Follow one layer, C, from the growth furnace to room temperature. The material is a model semiconductor with bands close to those of InP. It contains a fixed concentration of donors and native acceptors that form during growth. The Fermi level $E_F$ is calculated from charge balance. During the quench the number of defects is frozen, but electrons can still move between the defects and the bands.

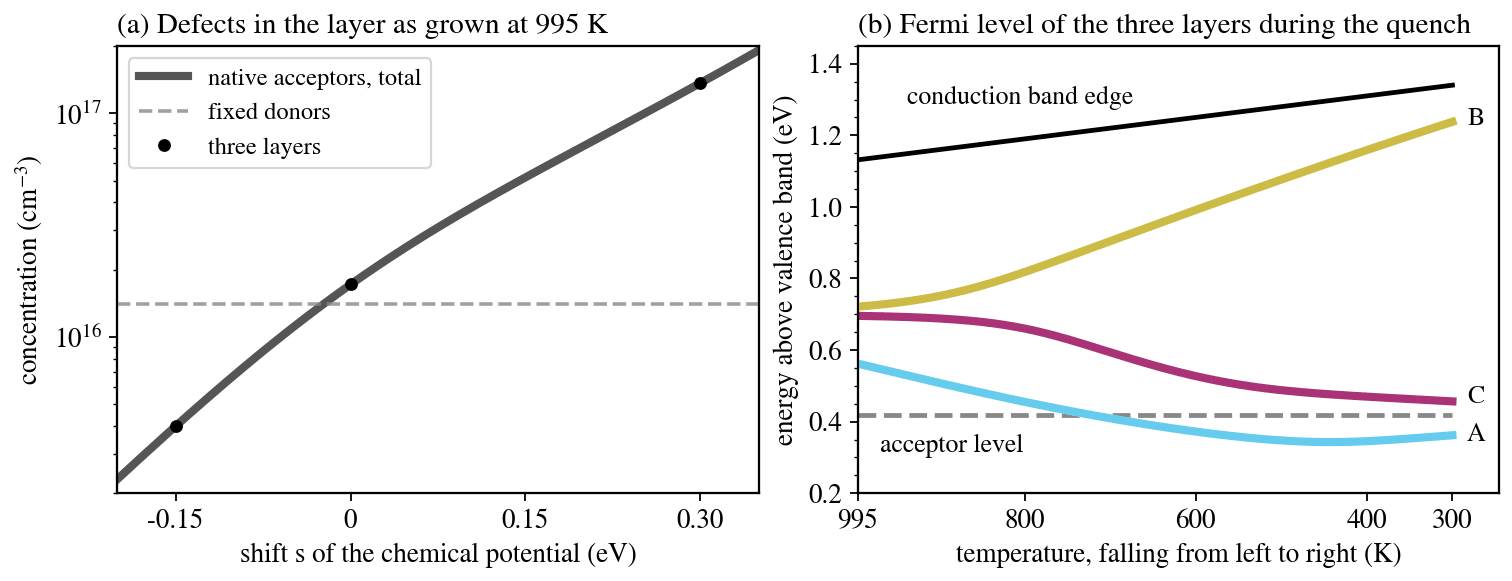

**1. Find the layer's birth certificate**

Panel (a) records what growth leaves behind. The shift $s$ makes acceptors cheaper to form towards the right. Its dots carry no letters, but C is the middle one, at $s=0$. Read its height on the logarithmic axis, then that of the dashed donor line: about $1.7\times10^{16}$ against $1.4\times10^{16}\ \mathrm{cm^{-3}}$. Acceptors win by roughly $3\times10^{15}\ \mathrm{cm^{-3}}$. Native donors are too few to matter here.

This dot stays put during the quench. Everything C does in panel (b), it does with the same defects.

**2. Enter panel (b) from the hot side**

Temperature falls from left to right, and energies are measured from the valence band edge. Each point on a curve is an electronic equilibrium at that temperature, so the horizontal axis is not a clock.

To judge the starting point, you need the level that an undoped crystal would have:

$$E_i=\frac{E_g}{2}+\frac34 k_BT\ln\frac{m_h}{m_e}$$

Here $E_g$ is the gap, and the hole and electron masses are $m_h=0.619$ and $m_e=0.0761$ free-electron masses. At 995 K, with $E_g=1.13$ eV, this gives $0.57+0.13=0.70$ eV. On cooling, the gap widens while the mass term shrinks, and the two changes nearly cancel. You can therefore lay a ruler horizontally at 0.70 eV and use it as the undoped reference across the whole panel.

C starts practically on the ruler. The hot crystal makes about $2\times10^{16}$ electron–hole pairs per $\mathrm{cm^3}$ by itself, which swamps the small acceptor surplus. B starts close by for the same reason, although its dot lies on the other side of the donor line.

**3. Look for the place where the layer leaves the ruler**

Follow C to the right until it clearly bends down, around 800 K. What has changed there? The intrinsic carrier concentration is

$$n_i=\sqrt{N_cN_v}\,e^{-E_g/2k_BT}$$

where $N_c$ and $N_v$ are the effective densities of states of the two bands. At 800 K, $\sqrt{N_cN_v}=1.1\times10^{19}\ \mathrm{cm^{-3}}$ and $E_g=1.19$ eV, so $n_i\approx2\times10^{15}\ \mathrm{cm^{-3}}$. That is now comparable with the surplus you read in panel (a). The bend marks the handover from thermally made carriers to defects.

The direction of the bend gives the sign of the surplus, and its temperature gives a rough size. B has the larger imbalance, about $1\times10^{16}\ \mathrm{cm^{-3}}$ in favour of donors. Check on which side of the ruler it leaves, and whether it does so before or after C.

**4. Use the dot to predict the landing**

At 300 K hardly any free carriers remain in C. Charge balance then requires the number of negatively charged acceptors to equal the number of donors. Of the 1.7 units of acceptors, 1.4 hold an electron and 0.3 do not. In this model, which uses no spin degeneracy factor, their ratio fixes the distance from the acceptor level $E_A$:

$$E_F-E_A=k_BT\ln\frac{1.4}{1.7-1.4}=0.0259\times1.54\approx0.04\ \text{eV}$$

Now measure the gap between C and the grey dashed line at the right-hand end. Two heights from panel (a) have predicted a distance in panel (b).

This landing also tells you how well the layer conducts. With $E_A=0.418$ eV, the Fermi level is about 0.458 eV above the valence band. The hole concentration follows from $N_v=1.22\times10^{19}\ \mathrm{cm^{-3}}$:

$$p=N_v e^{-E_F/k_BT}\approx 2.5\times10^{11}\ \mathrm{cm^{-3}}$$

The acceptor surplus is some ten thousand times larger. Most of the surplus acceptors simply stay neutral, because taking an electron from the valence band costs about 0.4 eV, or 16 $k_BT$. Subtracting donors from acceptors gives the type of this layer, but not its number of holes.

**5. Take the method to another layer**

Curve A offers a reading that C never does: it crosses the acceptor level. At a crossing, exactly half the acceptors are charged. The rightmost dot in panel (a) stands at $13.6\times10^{16}\ \mathrm{cm^{-3}}$, so $6.8\times10^{16}$ are negative. Donors balance $1.4\times10^{16}$ of them, and holes must supply the remaining $5.4\times10^{16}\ \mathrm{cm^{-3}}$. Electrons are negligible there. You have counted carriers without evaluating an exponential; read the temperature to which the count belongs from the axis below the crossing.

Then repeat step 4 for A at 300 K. The logarithm changes sign when acceptors outnumber donors by more than two to one. Work out the distance, and use the end of the blue curve to check both its size and its side.

Cost: the calculation behind this took 0.12 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
